## Area gain of hemispherical-grain electrodes

### Premises and conventions

A smooth planar wall of a storage electrode carries conducting grains. The following premises are used.

1. Each grain is a spherical cap of height $h$ and base radius $a$, with $0<h\le a$. All caps have the same ratio $h/a$.
2. The base discs lie in the wall plane and do not overlap. They cover a fraction $f$ of it.
3. The area gain $G$ is the electrode area with grains divided by the area of the same wall without grains.

For the capacitance, two further premises hold. A dielectric of uniform permittivity $\varepsilon$ fills all points outside the electrode whose distance from it is less than $t$. A conducting plate fills the points at distance $t$ or more.

### Area of one cap

Let the cap belong to a sphere of radius $\rho$. The base plane lies at distance $\rho-h$ from the centre of the sphere, so Pythagoras' theorem gives

$$a^2=\rho^2-(\rho-h)^2=2\rho h-h^2,\qquad\text{hence}\qquad 2\rho h=a^2+h^2 .$$

Measure $z$ from the centre of the sphere along the cap axis. The cap is the surface of revolution of $x(z)=\sqrt{\rho^2-z^2}$ for $\rho-h\le z\le\rho$. Since $x'=-z/x$,

$$x\sqrt{1+x'^2}=\sqrt{x^2+z^2}=\rho ,$$

and the curved area is

$$A_{\rm cap}=\int_{\rho-h}^{\rho}2\pi\rho\,dz=2\pi\rho h=\pi(a^2+h^2).$$

### Gain at coverage $f$

A cap replaces its base disc, of area $\pi a^2$, by the curved area $\pi(a^2+h^2)$. The covered part of the wall is therefore multiplied by $1+h^2/a^2$, while the uncovered fraction $1-f$ keeps its area. Adding the two parts gives

$$G=(1-f)+f\left(1+\frac{h^2}{a^2}\right)=1+f\,\frac{h^2}{a^2}.$$

The grain size enters through the ratio $h/a$ and the coverage $f$. Scaling all grains and their spacings by a common factor leaves $G$ unchanged.

### The bound for equal hemispheres

For hemispheres of radius $r$, $h=a=r$ and $G=1+f$. The largest gain then belongs to the largest coverage. By the theorem of Thue and Fejes Tóth, non-overlapping equal discs cover at most the fraction reached by the triangular lattice. Its lattice vectors for touching discs are $(2r,0)$ and $(r,\sqrt3\,r)$, so a cell has area

$$S=2\sqrt3\,r^2$$

and contains one disc. The coverage is

$$f_{\rm m}=\frac{\pi r^2}{S}=\frac{\pi}{2\sqrt3},$$

and therefore

$$G\le G_{\rm m}=1+\frac{\pi}{2\sqrt3}=1.907.$$

### From area to capacitance

Let $C$ be the capacitance per lattice cell of the close-packed hemispheres, and let $C_0=\varepsilon S/t$ be that of the smooth wall with the same dielectric. Write $K=C/C_0$ and $\tau=t/r$, with $0<\tau\le 1/2$. Two variational bounds show how $K$ approaches $G_{\rm m}$.

**Upper bound.** By Dirichlet's principle, $C\le\int\varepsilon|\nabla\varphi|^2dV$ for every admissible periodic potential $\varphi$ that is 0 on the electrode and 1 on the plate. Take $\varphi=d/t$, where $d$ is the distance from the electrode. Since $|\nabla d|=1$ almost everywhere,

$$C\le\frac{\varepsilon V}{t^2},$$

where $V$ is the dielectric volume per cell.

To bound $V$, consider a dielectric point above a base disc. The vertical line down from it meets the grain before the wall plane, so its nearest electrode point is on a grain. A point above the uncovered wall is nearest either to a grain or to the wall point directly below it. Every dielectric point thus lies in a hemispherical shell of thickness $t$ around a grain or in a layer of thickness $t$ on the uncovered wall. Hence

$$V\le (S-\pi r^2)t+\frac{2\pi}{3}\left[(r+t)^3-r^3\right].$$

Division by $St$ gives

$$K\le 1-f_{\rm m}+2f_{\rm m}\left(1+\tau+\frac{\tau^2}{3}\right)=G_{\rm m}+2f_{\rm m}\tau+\frac23f_{\rm m}\tau^2 .$$

**Lower bound: the principle.** Let $\mathbf E$ be the true field at unit voltage, and let $\mathbf D$ be any periodic divergence-free field in the dielectric that carries flux $Q$ per cell between the conductors, counted in the direction of $\mathbf E$. Integration by parts gives $Q=\int\mathbf D\cdot\mathbf E\,dV$. The Cauchy–Schwarz inequality then yields

$$Q^2\le\int\frac{D^2}{\varepsilon}dV\int\varepsilon E^2dV=C\int\frac{D^2}{\varepsilon}dV .$$

Choose disjoint tubes running from electrode to plate, with $\mathbf D$ tangential to their side walls and zero outside them. In each tube let $\mathbf D$ be the field at unit voltage. If the tube capacitances are $C_i$, both $Q$ and $\int D^2/\varepsilon\,dV$ equal $\sum_iC_i$, so $C\ge\sum_iC_i$.

The tubes are built from straight normals of length $t$ whose end points are at distance $t$ from the electrode. Such normals do not cross: each point before the end has the foot of its own normal as its unique nearest electrode point, because a second nearest point would be closer than $t$ to the end.

**Lower bound: tubes on a grain.** A normal in the direction of the unit vector $\mathbf n$ ends at $(r+t)\mathbf n$, measured from the centre of the grain. A neighbouring centre lies at $2r\mathbf e$, with $\mathbf e$ a unit vector. The end point is at least $r+t$ from that centre if

$$4r^2-4r(r+t)\,\mathbf n\cdot\mathbf e\ge0,\qquad\text{that is,}\qquad \mathbf n\cdot\mathbf e\le\frac{r}{r+t}.$$

Each of the six neighbours therefore removes half of a spherical cap of directions, with solid angle

$$\pi\left(1-\frac{r}{r+t}\right)=\frac{\pi t}{r+t}.$$

Centres farther away lie at distances of at least $2\sqrt3\,r$. They remove nothing, because $\sqrt3\,r>r+t$ for $\tau\le1/2$.

The end point must also be at height $t$ or more above the wall. This removes the directions whose vertical component is below $t/(r+t)$, a solid angle $2\pi t/(r+t)$. Subtracting all removed parts, even where they overlap, leaves at least

$$\Omega=2\pi-\frac{8\pi t}{r+t}.$$

A radial tube has capacitance $\varepsilon r(r+t)/t$ per unit solid angle, the reciprocal of $\int_r^{r+t}ds/(\varepsilon s^2)$. The grain contributes to $K$ at least

$$\frac{\Omega\,r(r+t)}{S}=2f_{\rm m}(1+\tau)-8f_{\rm m}\tau=2f_{\rm m}-6f_{\rm m}\tau .$$

**Lower bound: tubes on the uncovered wall.** Let $x$ be the distance of a wall point from a grain centre. Its normal ends at distance $\sqrt{x^2+t^2}$ from that centre, which is at least $r+t$ if $x^2\ge r^2+2rt$. The usable wall area per cell is thus at least $S-\pi(r^2+2rt)$, and its contribution to $K$ is at least $1-f_{\rm m}-2f_{\rm m}\tau$.

Adding the two contributions and joining the upper bound gives

$$G_{\rm m}-8f_{\rm m}\tau\;\le\;K\;\le\;G_{\rm m}+2f_{\rm m}\tau+\frac23f_{\rm m}\tau^2 .$$

Both sides tend to $G_{\rm m}$ as $\tau\to0$. The capacitance gain therefore equals the area gain in the limit $t/r\to0$.

The capacitance ratio $K$ lies between the two bounds plotted here against $\tau=t/r$ for close-packed hemispheres. The bounds meet at the area gain $G_{\rm m}$ for $\tau\to0$. With increasing $\tau$ the lower bound falls more steeply than the upper bound rises, so most of the widening lies below $G_{\rm m}$.

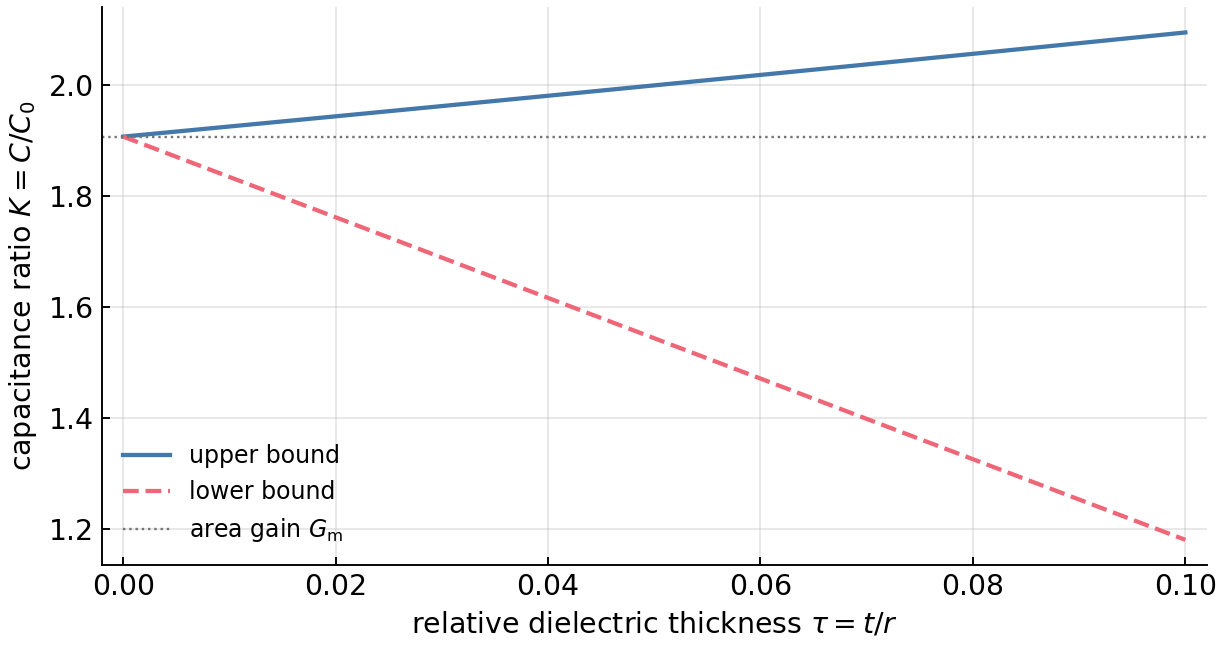

### Illustration: grains in a deep trench

Model a deep trench as two parallel planar walls 200 nm apart, each covered by close-packed hemispheres of radius $r=$ 20 nm. End walls and the trench bottom are left out of the model. The dielectric has an assumed thickness $t=$ 1 nm.

The two coated walls leave a clear width of at least

$$w-2(r+t)=158\ \text{nm},$$

so their dielectrics do not meet. The plate between them separates the fields of the two walls, and the result for a single wall applies to each.

The grain density is $1/S=$ 722 per square micrometre of wall. Each grain adds an area $\pi r^2=$ 1257 nm². The added area per unit wall area is their product, 0.9069, and the area gain is

$$G_{\rm m}=1.907.$$

At the assumed thickness, $\tau=$ 0.0500, and the capacitance ratio to smooth walls with the same dielectric satisfies

$$1.544\le K\le 1.999.$$

In this model the grains thus raise the capacitance by at least 54.4 percent, while the electrode area rises by 90.7 percent.